Saturation of the dipole shift from a La cap on HfO₂

Problem

A model gate stack consists of silicon, an SiO₂ interface layer and an HfO₂ film of thickness L = 2 nm, covered by a La cap of thickness t = 1 nm. A fraction f of the La in the cap enters the film, and the rest of the cap is stripped. The dose per area is M = f n t, where n is the La number density of the cap. An anneal shares this dose between the film and sites at the HfO₂/SiO₂ interface, and a gate is then deposited. The premises are:

1. No La is lost. The dissolved La has a uniform concentration c and adds no net charge.
2. The interface has S identical, independent sites per area, each holding at most one La atom. N sites per area are filled.
3. Sites fill at the rate k₁c(S − N) and empty at the rate k₂N. The anneal reaches equilibrium, and N stays fixed on cooling.
4. Each filled site carries charges +q and −q, where q is the elementary charge, with the positive one toward the silicon. These charges form two uniform sheets a distance d apart in a medium of relative permittivity εᵣ.

The following parameters are assumed, so all numerical results are those of the model:

n = 3 × 10²² cm⁻³
f = 0.1, independent of t
S = 2 × 10¹⁴ cm⁻²
K = k₂/k₁ = 10²⁰ cm⁻³
d = 0.1 nm
εᵣ = 10

(a) Derive N as a function of M.
(b) Derive the flat-band voltage shift and its limits at small and large dose.
(c) Evaluate N, c and the shift for the given cap.
(d) Find the cap thickness that gives a fraction 0.95 of the saturated shift, and tabulate the shift against t.

Solution

(a) Equating the two rates gives c(S − N) = KN, which is the Langmuir isotherm

N = S c/(c + K).  (1)

K is thus the concentration at which half the sites are filled. Conservation of La requires

M = N + cL.  (2)

Insert c = (M − N)/L into c(S − N) = KN and multiply by L:

(M − N)(S − N) = KLN,  (3)

or

N² − BN + MS = 0, with B = M + S + KL.

The left side of this quadratic equals MS > 0 at N = 0, −KLM < 0 at N = M and −KLS < 0 at N = S. One root therefore lies between zero and the smaller of M and S. The other exceeds both and is rejected, since it would make c negative. Hence

N = [B − √(B² − 4MS)]/2.  (4)

(b) Let x run from the silicon toward the gate. At flat band the field in the silicon vanishes. By Gauss's law the neutral pair of sheets adds no field outside itself, and between the sheets it adds the field qN/(ε₀εᵣ) along +x, where ε₀ is the vacuum permittivity. The potential falls by this field times d on the way to the gate, so the flat-band gate voltage changes by

ΔV = −qNd/(ε₀εᵣ) = θ ΔV_sat,  (5)

where θ = N/S and ΔV_sat = −qSd/(ε₀εᵣ).

For the limits, multiply the numerator and denominator of (4) by B + √(B² − 4MS):

N = 2MS/[B + √(B² − 4MS)].

For M ≪ S + KL the denominator tends to 2(S + KL), so

N ≈ MS/(S + KL).  (6)

The shift is then linear in M, and the interface takes the share S/(S + KL) of the dose.

For M ≫ S + KL, equation (3) gives S − N = KLN/(M − N) ≈ KLS/M, so

N ≈ S(1 − KL/M).  (7)

N saturates at S and the shift at ΔV_sat. The line (6) meets the plateau N = S at the crossover dose M* = S + KL.

(c) With t = 1.00 × 10⁻⁷ cm and L = 2.00 × 10⁻⁷ cm:

M = f n t = 3.00 × 10¹⁴ cm⁻²
KL = 2.00 × 10¹³ cm⁻²
B = 5.20 × 10¹⁴ cm⁻²
B² − 4MS = 3.04 × 10²⁸ cm⁻⁴

Equation (4) gives

N = (5.200 × 10¹⁴ cm⁻² − 1.744 × 10¹⁴ cm⁻²)/2 = 1.73 × 10¹⁴ cm⁻²,

so θ = 0.864. The film keeps

c = (M − N)/L = 6.36 × 10²⁰ cm⁻³.

As a check, (1) gives θ = c/(c + K) = 0.864.

The dipole moment per site is qd = 1.60 × 10⁻²⁹ C·m. With S = 2.00 × 10¹⁸ m⁻² and ε₀εᵣ = 8.85 × 10⁻¹¹ F/m, and since 1 C/F = 1 V,

ΔV_sat = −0.362 V,
ΔV = θ ΔV_sat = −0.313 V.

The crossover dose M* = 2.20 × 10¹⁴ cm⁻² corresponds to a cap of 0.733 nm, so the given cap lies beyond the crossover.

(d) Equation (1) gives c = Kθ/(1 − θ), and (2) becomes

M = Sθ + KLθ/(1 − θ).  (8)

For θ = 0.95 the interface holds 1.90 × 10¹⁴ cm⁻² and the film holds 3.80 × 10¹⁴ cm⁻². Their sum is M = 5.70 × 10¹⁴ cm⁻², which requires

t = M/(f n) = 1.90 nm.

Equations (4) and (5) give the table.

| t (nm) | M (cm⁻²) | θ | ΔV (mV) |
|---|---|---|---|
| 0.1 | 3.00 × 10¹³ | 0.134 | -49 |
| 0.2 | 6.00 × 10¹³ | 0.264 | -96 |
| 0.5 | 1.50 × 10¹⁴ | 0.600 | -217 |
| 1 | 3.00 × 10¹⁴ | 0.864 | -313 |
| 2 | 6.00 × 10¹⁴ | 0.953 | -345 |
| 4 | 1.20 × 10¹⁵ | 0.980 | -355 |

Doubling the cap from 0.1 to 0.2 nm multiplies the shift by 1.96, close to the factor 2 of the linear law (6). Doubling it from 2 to 4 nm multiplies the shift by 1.03, because the sites are nearly full and a fraction 0.991 of the added La stays in the film.

The shift follows the linear law (6) for thin caps, bends over near the crossover at 0.733 nm and then approaches the plateau ΔV_sat = -362 mV slowly, reaching a fraction 0.95 of it only at 1.90 nm. The figure plots ΔV from (4) and (5) against t, together with these two limits, for L = 2 nm and the assumed parameters.

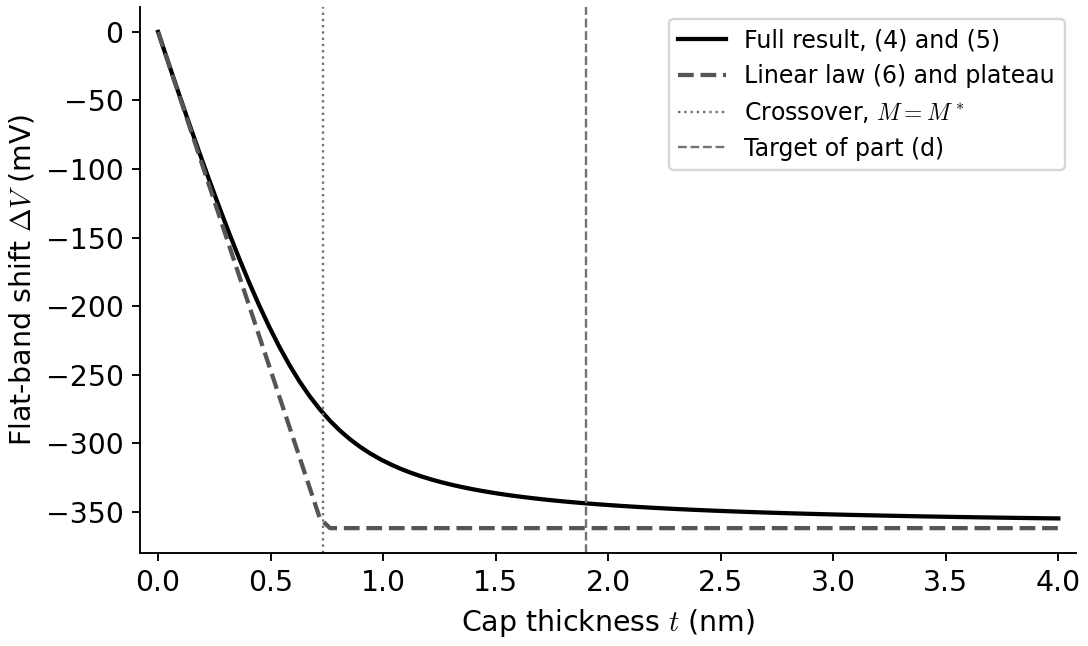

